Dear colleague,

Identical oscillators with independent noise, coupled reciprocally and strongly locked in phase, share a line that is $N$ times narrower than that of one free oscillator, where $N$ is their number. Their combined power grows as $N^2$ in a fixed small load, and as $N$ in a load that is matched afresh for each $N$. I shall derive these statements with their conditions and then evaluate them for a model of your five nanocontacts.

I describe oscillator $j$ by one dimensionless complex amplitude $c_j$, with power $p_j=|c_j|^2$ and free time dependence $e^{-i\omega t}$. My first premise is the equation of motion
\begin{equation}
\dot c_j=-\left[i\omega(p_j)+\Gamma(p_j)\right]c_j+\sum_{k\ne j}\Omega_{jk}e^{i\beta_{jk}}c_k+\zeta_j(t).
\label{eq:model}
\end{equation}
The oscillators are identical: all have the same angular frequency $\omega(p)$ and the same net damping $\Gamma(p)$, which is the natural damping minus the antidamping supplied by spin-transfer torque. The net damping vanishes at the operating power $p_0$ and rises through it. I take $\omega$ and $\Gamma$ to be linear in $p$ over the range explored and define
\begin{equation}
\omega_0=\omega(p_0),\qquad \Gamma_p=p_0\Gamma'(p_0)>0,\qquad \nu=\frac{\omega'(p_0)}{\Gamma'(p_0)}.
\end{equation}

The second premise concerns the coupling. It is instantaneous, so that spin-wave propagation enters through the strengths $\Omega_{jk}\ge0$ and the phases $\beta_{jk}$, and it is reciprocal:
\begin{equation}
\Omega_{jk}=\Omega_{kj},\qquad \beta_{jk}=\beta_{kj}.
\end{equation}

The third premise is that the noise is Gaussian, of zero mean, white, and independent from one oscillator to the next:
\begin{equation}
\langle\zeta_j(t)\zeta_k^*(t')\rangle=2Q\,\delta_{jk}\,\delta(t-t'),\qquad \langle\zeta_j(t)\zeta_k(t')\rangle=0.
\end{equation}
I read white noise as the limit of a short correlation time, so the ordinary chain rule applies. All linewidths below are full widths at half maximum in ordinary frequency, and I take them to be small compared with the oscillation frequency.

The first step is to reduce Eq.~\eqref{eq:model} to an equation for phases. Write $c_j=\sqrt{p_j}\,e^{-i\phi_j}$, so that $\dot c_j/c_j=\dot p_j/(2p_j)-i\dot\phi_j$, and let $u_j=(p_j-p_0)/(2p_0)$ be the relative deviation of the amplitude. Then $\Gamma=2\Gamma_pu_j$ and $\omega=\omega_0+2\nu\Gamma_pu_j$. Divide Eq.~\eqref{eq:model} by $c_j$, separate real and imaginary parts, and keep terms of first order in $u_j$, in the coupling and in the noise amplitude, dropping their products:
\begin{align}
\dot u_j&=-2\Gamma_pu_j+\sum_{k\ne j}\Omega_{jk}\cos(\phi_j-\phi_k+\beta_{jk})+a_j,\label{eq:u}\\
\dot\phi_j&=\omega_0+2\nu\Gamma_pu_j-\sum_{k\ne j}\Omega_{jk}\sin(\phi_j-\phi_k+\beta_{jk})+b_j.\label{eq:phi}
\end{align}
Here $a_j$ and $-b_j$ are the real and imaginary parts of $\zeta_je^{i\phi_j}/\sqrt{p_0}$. The statistics of $\zeta_j$ are unchanged by a rotation in the complex plane. To this order $a_j$ and $b_j$ are therefore independent white noises, each with correlator $2D_0\,\delta(t-t')$, where $D_0=Q/(2p_0)$.

The amplitude drives the phase through the term $2\nu\Gamma_pu_j$. This term cancels in the equation for the combination
\begin{equation}
\psi_j=\phi_j+\nu u_j,
\end{equation}
as you see by adding $\nu$ times Eq.~\eqref{eq:u} to Eq.~\eqref{eq:phi}. The two coupling terms combine by the identity $\nu\cos x-\sin x=\sqrt{1+\nu^2}\,\sin(\arctan\nu-x)$. Within them I replace $\phi_j$ by $\psi_j$, which again drops a product of the coupling and $u_j$. The result is
\begin{equation}
\dot\psi_j=\omega_0+\sum_{k\ne j}K_{jk}\sin(\psi_k-\psi_j+\gamma_{jk})+\xi_j,
\label{eq:phase}
\end{equation}
with symmetric coefficients
\begin{equation}
K_{jk}=\sqrt{1+\nu^2}\,\Omega_{jk},\qquad \gamma_{jk}=\arctan\nu-\beta_{jk}.
\label{eq:K}
\end{equation}
The noise $\xi_j=b_j+\nu a_j$ is a sum of two independent parts, so
\begin{equation}
\langle\xi_j(t)\xi_k(t')\rangle=2D\,\delta_{jk}\,\delta(t-t'),\qquad D=(1+\nu^2)D_0.
\label{eq:xi}
\end{equation}

These replacements require $\sqrt{1+\nu^2}\,|u_j|\ll1$. By Eq.~\eqref{eq:u}, the part of $u_j$ driven by the coupling is bounded by $\sum_k\Omega_{jk}/(2\Gamma_p)$, and the part driven by noise has the variance $2D_0\int_0^\infty e^{-4\Gamma_pt}\,dt=D_0/(2\Gamma_p)$. My fourth premise is accordingly
\begin{equation}
\epsilon=\max_j\frac{\sum_{k\ne j}K_{jk}}{2\Gamma_p}\ll1,\qquad \frac{D}{2\Gamma_p}\ll1.
\label{eq:weak}
\end{equation}
I work to leading order in these two parameters, where $c_j=\sqrt{p_0}\,e^{-i\psi_j}$.

One free oscillator sets the reference. Without coupling, Eq.~\eqref{eq:phase} says that $\psi(t)-\psi(0)-\omega_0t$ is the time integral of $\xi$, a Gaussian variable of variance $2D|t|$. A Gaussian variable $X$ of zero mean obeys $\langle e^{-iX}\rangle=e^{-\langle X^2\rangle/2}$, and hence
\begin{equation}
\langle e^{-i\psi(t)}e^{i\psi(0)}\rangle=e^{-i\omega_0t-D|t|}.
\end{equation}
The Fourier transform is a Lorentzian of unit area in the frequency $f$, centred at $f_0=\omega_0/2\pi$:
\begin{equation}
\int_{-\infty}^{\infty}e^{2\pi i(f-f_0)t-D|t|}\,dt=\frac{2}{\pi\Delta f_1}\,\frac{1}{1+4(f-f_0)^2/\Delta f_1^2},\qquad \Delta f_1=\frac{D}{\pi}.
\label{eq:lorentz}
\end{equation}
To find the linewidth of the array we thus need the diffusion constant of its common phase.

Suppose that Eq.~\eqref{eq:phase} without noise has a locked solution $\psi_j=\omega_st+\theta_j$ with constant offsets $\theta_j$. This means that, for every $j$,
\begin{equation}
\omega_s=\omega_0+\sum_{k\ne j}K_{jk}\sin(\theta_k-\theta_j+\gamma_{jk}).
\label{eq:lock}
\end{equation}
With noise, put $\psi_j=\omega_st+\theta_j+x_j$ and expand to first order in the differences $x_k-x_j$. The $x_j$ themselves may be large. We obtain
\begin{equation}
\dot x_j=-\sum_kL_{jk}x_k+\xi_j,
\label{eq:linear}
\end{equation}
where
\begin{equation}
L_{jk}=-K_{jk}\cos(\theta_k-\theta_j+\gamma_{jk})\quad(k\ne j),\qquad L_{jj}=-\sum_{k\ne j}L_{jk}.
\label{eq:L}
\end{equation}
Every row of $L$ sums to zero, so the uniform vector is a right eigenvector with eigenvalue zero: a common shift of all phases meets no restoring force. I call the locked state stable if this eigenvalue is simple and all the others have positive real parts.

For a stable state let $w$ be the left eigenvector that belongs to the zero eigenvalue, $\sum_jw_jL_{jk}=0$. The left and right eigenvectors of a simple eigenvalue are not orthogonal, so I can normalise it by $\sum_jw_j=1$. Define the collective phase and the deviations from it by
\begin{equation}
\Theta=\sum_jw_jx_j,\qquad \eta_j=x_j-\Theta.
\end{equation}
Since $\sum_jw_j\eta_j=0$, the vector $\eta$ lies in the subspace of the decaying modes, and its variance stays bounded. At long times every oscillator therefore diffuses as $\Theta$ does. Multiplying Eq.~\eqref{eq:linear} by $w_j$ and summing removes the coupling and leaves $\dot\Theta=\sum_jw_j\xi_j$. Because the noises are independent, their variances add, and the change of $\Theta$ in a time $t$ has the variance $2D_N|t|$, with
\begin{equation}
D_N=D\sum_jw_j^2=\frac{D}{N}+D\sum_j\left(w_j-\frac1N\right)^2\ge\frac{D}{N}.
\label{eq:DN}
\end{equation}
The second form follows on expanding the square and using the normalisation of $w$. Thus $D/N$ is a lower bound. It is reached if and only if all the weights equal $1/N$, that is, if the columns of $L$ also sum to zero. A symmetric $L$ has this property.

Reciprocity enters here. With $K_{jk}$ and $\gamma_{jk}$ symmetric, Eq.~\eqref{eq:L} gives
\begin{equation}
L_{jk}-L_{kj}=2K_{jk}\sin\gamma_{jk}\,\sin(\theta_k-\theta_j).
\label{eq:asym}
\end{equation}
Reciprocal coupling therefore makes $L$ symmetric when the oscillators lock in phase, and also, for any offsets, when every $\sin\gamma_{jk}$ vanishes.

Reciprocity without such a condition is insufficient, as three oscillators in a row show. Couple neighbours with strength $K$ and phase $\gamma=\pi/4$, and let the middle one lead the two ends by $\chi$. Equation~\eqref{eq:lock} requires $\sin(\gamma+\chi)=2\sin(\gamma-\chi)$, which is solved by $\chi=\arctan(1/3)$. Then
\begin{equation}
L=\frac{K}{\sqrt5}\begin{pmatrix}1&-1&0\\-2&4&-2\\0&-1&1\end{pmatrix}.
\end{equation}
The eigenvalues are $0$, $K/\sqrt5$ and $\sqrt5\,K$, so the state is stable. The weights are $(2/5,1/5,2/5)$, and Eq.~\eqref{eq:DN} gives $D_3=9D/25$, which exceeds $D/3$.

My fifth premise is therefore that the array is locked in phase, with all $\theta_j=0$. By Eq.~\eqref{eq:lock} this state exists if $\sum_kK_{jk}\sin\gamma_{jk}$ is the same for every $j$. I secure this by taking the sites to be equivalent, meaning that a symmetry of the array carries any site into any other. With $\kappa_{jk}=K_{jk}\cos\gamma_{jk}$, the matrix $L$ has the quadratic form
\begin{equation}
\sum_{j,k}x_jL_{jk}x_k=\sum_{j<k}\kappa_{jk}(x_j-x_k)^2.
\label{eq:form}
\end{equation}
If no $\kappa_{jk}$ is negative and the positive ones connect the whole array, this form is positive for every nonuniform vector, and the state is stable. We then have $w_j=1/N$ and
\begin{equation}
D_N=\frac{D}{N}.
\label{eq:DoverN}
\end{equation}
The coupling strength has dropped out of the collective diffusion constant.

The coupling does control the deviations $\eta_j$, and through them the meaning of strong locking. The symmetric matrix $L$ has real orthonormal eigenvectors $v^{(m)}$ with eigenvalues $\lambda_m$, where $m=0$ labels the uniform one. Projections of the noise~\eqref{eq:xi} on orthonormal vectors are again independent and of strength $2D$. Each mode with $m\ge1$ is thus independent of $\Theta$ and of the other modes. It relaxes at the rate $\lambda_m$ and has the stationary variance $2D\int_0^\infty e^{-2\lambda_mt}\,dt=D/\lambda_m$. Summing over modes gives
\begin{equation}
C_{jk}(t)=\langle\eta_j(t)\eta_k(0)\rangle=\sum_{m=1}^{N-1}\frac{D}{\lambda_m}\,v_j^{(m)}v_k^{(m)}e^{-\lambda_m|t|}.
\end{equation}
Equivalent sites have equal variances, so each is $1/N$ of the trace of $C(0)$:
\begin{equation}
\sigma^2=\langle\eta_j^2\rangle=\frac{D}{N}\sum_{m=1}^{N-1}\frac{1}{\lambda_m}.
\label{eq:sigma}
\end{equation}
In the expansion that led to Eq.~\eqref{eq:linear}, the quadratic term of a coupled pair is $-\tfrac12(x_k-x_j)\tan\gamma_{jk}$ times the linear one, and the cubic term is $-\tfrac16(x_k-x_j)^2$ times the linear one. Since $\langle(x_k-x_j)^2\rangle\le4\sigma^2$, the first ratio has a mean square of at most $\sigma^2\tan^2\gamma_{jk}$, and the second is of order $\sigma^2$. My sixth premise, strong locking, is therefore that $\sigma^2\ll1$, that $\sigma^2\tan^2\gamma_{jk}\ll1$ for every coupled pair, and that no phase slips occur during the observation. Under this premise I use the linear equation~\eqref{eq:linear}, and Eq.~\eqref{eq:DoverN} holds to leading order in these small parameters.

In a ring with a coupling $\kappa$ between nearest neighbours and no other, the eigenvectors are Fourier modes and $\lambda_m=4\kappa\sin^2(\pi m/N)$. The sum $\sum_{m=1}^{N-1}\sin^{-2}(\pi m/N)=(N^2-1)/3$ then gives $\sigma^2=D(N^2-1)/(12\kappa N)$, so strong locking of such a ring at large $N$ requires $N\ll12\kappa/D$.

Now consider the signal that you obtain by adding all the oscillations with equal weights and equal delays, $S=\sum_je^{-i\psi_j}$. The average over $\Theta$ factors from that over the $\eta_j$, and the difference $\eta_j(t)-\eta_k(0)$ is Gaussian with variance $2\sigma^2-2C_{jk}(t)$. Therefore
\begin{equation}
\langle S(t)S^*(0)\rangle=e^{-i\omega_st-D|t|/N}\,e^{-\sigma^2}\sum_{j,k}e^{C_{jk}(t)}.
\end{equation}
Each mode with $m\ge1$ is orthogonal to the uniform vector, so $\sum_{j,k}C_{jk}=0$. The term linear in $C_{jk}$ thus drops out of the sum, and we can write
\begin{equation}
\langle S(t)S^*(0)\rangle=N^2e^{-\sigma^2}e^{-i\omega_st-D|t|/N}\left[1+\rho(t)\right],
\label{eq:corr}
\end{equation}
where $\rho=N^{-2}\sum_{j,k}(e^{C_{jk}}-1-C_{jk})$ decays to zero at long times. The Cauchy--Schwarz inequality gives $|C_{jk}|\le\sigma^2$, and with it
\begin{equation}
0\le\rho(t)\le e^{\sigma^2}-1-\sigma^2.
\label{eq:bound}
\end{equation}
The spectrum of $S$ consists of a Lorentzian of weight $N^2e^{-\sigma^2}$ and a broader pedestal. The weight of the pedestal relative to the line is $\rho(0)$, which is at most $\sigma^4/2$ to leading order in $\sigma^2$. Comparing Eq.~\eqref{eq:corr} with Eq.~\eqref{eq:lorentz}, we find the width of the line:
\begin{equation}
\Delta f_N=\frac{D}{\pi N}=\frac{\Delta f_1}{N}.
\label{eq:width}
\end{equation}

To turn the weight into a power I need a circuit, and this is my last premise. Each contact is a voltage source $V_j=V_0\cos\psi_j$ with internal resistance $R_0$, where $V_0$ and $R_0$ are independent of $N$. The contacts are connected in parallel to a resistive load $R_L$, and the microwave currents do not act back on the magnetisation. Kirchhoff's current law, $\sum_j(V_j-V_L)/R_0=V_L/R_L$, gives the load voltage
\begin{equation}
V_L=\frac{R_LV_0}{R_0+NR_L}\,\mathrm{Re}\,S.
\end{equation}
The mean power is $\langle V_L^2\rangle/R_L$, and the average of $(\mathrm{Re}\,S)^2$ over a cycle is $|S|^2/2$. The power in the narrow line is consequently
\begin{equation}
P_N=\frac{V_0^2R_L}{2(R_0+NR_L)^2}\,N^2e^{-\sigma^2}.
\label{eq:power}
\end{equation}
A single contact has $\sigma=0$. Relative to one contact connected alone to the same load,
\begin{equation}
\frac{P_N}{P_1}=N^2e^{-\sigma^2}\left(\frac{R_0+R_L}{R_0+NR_L}\right)^2.
\label{eq:ratio}
\end{equation}

For a fixed small load, $NR_L\ll R_0$, the currents of the contacts add and the ratio tends to $N^2e^{-\sigma^2}$. This is the $N^2$ law. For a large load, $R_L\gg R_0$, the load voltage is the mean of the source voltages and the ratio tends to $e^{-\sigma^2}$. Between these limits Eq.~\eqref{eq:power} has its maximum, found by setting its derivative with respect to $R_L$ to zero:
\begin{equation}
R_L=\frac{R_0}{N},\qquad P_N^{\max}=Ne^{-\sigma^2}\,\frac{V_0^2}{8R_0}.
\label{eq:matched}
\end{equation}
The array thus delivers no more than $N$ times the available power $V_0^2/(8R_0)$ of one contact. By Eq.~\eqref{eq:lorentz} the peak spectral density is $2P_N/(\pi\Delta f_N)$, which carries one more factor of $N$. Under strong locking it grows as $N^3$ in the fixed small load and as $N^2$ in the matched one.

For the illustration, place five nanocontacts on a NiFe film at the corners of a regular pentagon, and assume that spin waves propagate isotropically in the plane, so that the sites are equivalent. All the film and contact parameters that follow are assumed, and the results belong to this model and are not measured properties of NiFe. I take a side $s=$~250~nm, which makes the diagonal $2s\cos(\pi/5)=$~405~nm. For two contacts a distance $r$ apart I assume the coupling of a damped cylindrical wave,
\begin{equation}
\Omega(r)=\Omega_1\sqrt{\frac{s}{r}}\,e^{-(r-s)/\ell},\qquad \beta(r)=\frac{2\pi r}{\Lambda},
\end{equation}
with $\Omega_1/2\pi=$~3~MHz, a decay length $\ell=$~1000~nm and a wavelength $\Lambda=$~200~nm. For each oscillator I assume $\nu=$~3, $\Gamma_p/2\pi=$~300~MHz and a free linewidth $\Delta f_1=$~2~MHz, which fixes $D=\pi\Delta f_1$.

Let the index 1 on a coupling denote a side and the index 2 a diagonal. Equation~\eqref{eq:K} gives $K_1/2\pi=$~9.49~MHz and $K_2/2\pi=$~6.39~MHz, with phases $\gamma_1=$~−0.322~rad and $\gamma_2=$~1.11~rad, modulo $2\pi$. The parameters of Eq.~\eqref{eq:weak} are $\epsilon=$~0.053 and $D/(2\Gamma_p)=$~0.0017, both small. The restoring couplings are $\kappa_1/2\pi=$~9~MHz and $\kappa_2/2\pi=$~2.86~MHz. Both are positive, so by Eq.~\eqref{eq:form} the in-phase state is stable.

Each contact has two neighbours of each kind. The Fourier modes of the pentagon diagonalise $L$, with
\begin{equation}
\lambda_m=2\kappa_1\left(1-\cos\frac{2\pi m}{5}\right)+2\kappa_2\left(1-\cos\frac{4\pi m}{5}\right).
\end{equation}
The nonzero rates form two pairs, $\lambda_1/2\pi=\lambda_4/2\pi=$~22.8~MHz and $\lambda_2/2\pi=\lambda_3/2\pi=$~36.5~MHz. Equation~\eqref{eq:sigma} gives $\sigma^2=$~0.0285, and the larger of the two values of $\sigma^2\tan^2\gamma_{jk}$ is 0.11. Both parameters are small, as strong locking requires. The coherence factor is $e^{-\sigma^2}=$~0.972, and by Eq.~\eqref{eq:bound} the pedestal holds at most 0.041 per cent of the power of the line. By Eq.~\eqref{eq:width} the line narrows from 2~MHz to $\Delta f_5=$~0.40~MHz.

With an assumed source amplitude $V_0=$~0.5~mV and an assumed contact resistance $R_0=$~10~$\Omega$, Eqs.~\eqref{eq:power}--\eqref{eq:matched} give the following powers. In the last row the load is $R_0$ for one contact and $R_0/5$ for five, and the last column is the ratio of the peak spectral densities, $5P_5/P_1$.
\begin{center}
\begin{tabular}{lcccc}
\hline
Load & $P_1$ (nW) & $P_5$ (nW) & $P_5/P_1$ & Peak ratio\\
\hline
Fixed, 0.1~$\Omega$ & 0.123 & 2.75 & 22.5 & 112\\
Fixed, 50~$\Omega$ & 1.74 & 2.25 & 1.29 & 6.47\\
Matched & 3.12 & 15.2 & 4.86 & 24.3\\
\hline
\end{tabular}
\end{center}
In this model you obtain the same fivefold narrowing in all three cases. The small load gives the largest power ratio, 22.5 against the limiting value $N^2=25$, while the matched load receives the largest power, 15.2~nW.

The load resistance $R_L$ is varied continuously in the figure, which shows the power of Eq.~\eqref{eq:power} for one contact and for five, with $V_0=$~0.5~mV, $R_0=$~10~$\Omega$ and, for the five, $\sigma^2=$~0.0285 held fixed. At small loads you see the curves run parallel, a factor $N^2e^{-\sigma^2}=$~24.3 apart, while at large loads they nearly coincide, their ratio tending to $e^{-\sigma^2}=$~0.972. In between, the maximum moves from $R_L=R_0$ for one contact to $R_0/5$ for five and rises by the factor $Ne^{-\sigma^2}=$~4.86.

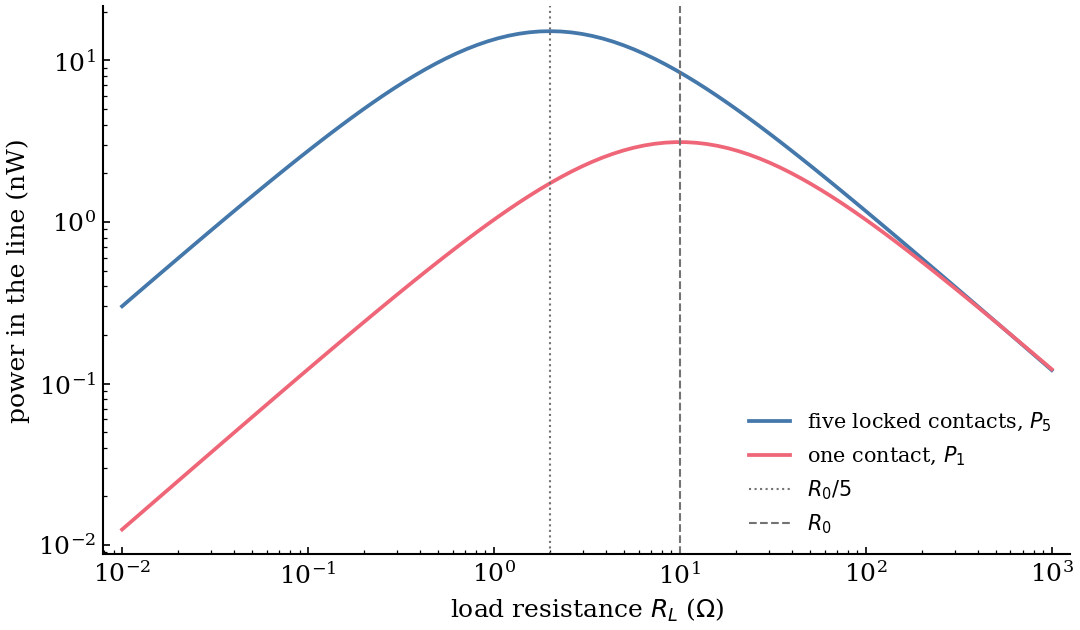

With best regards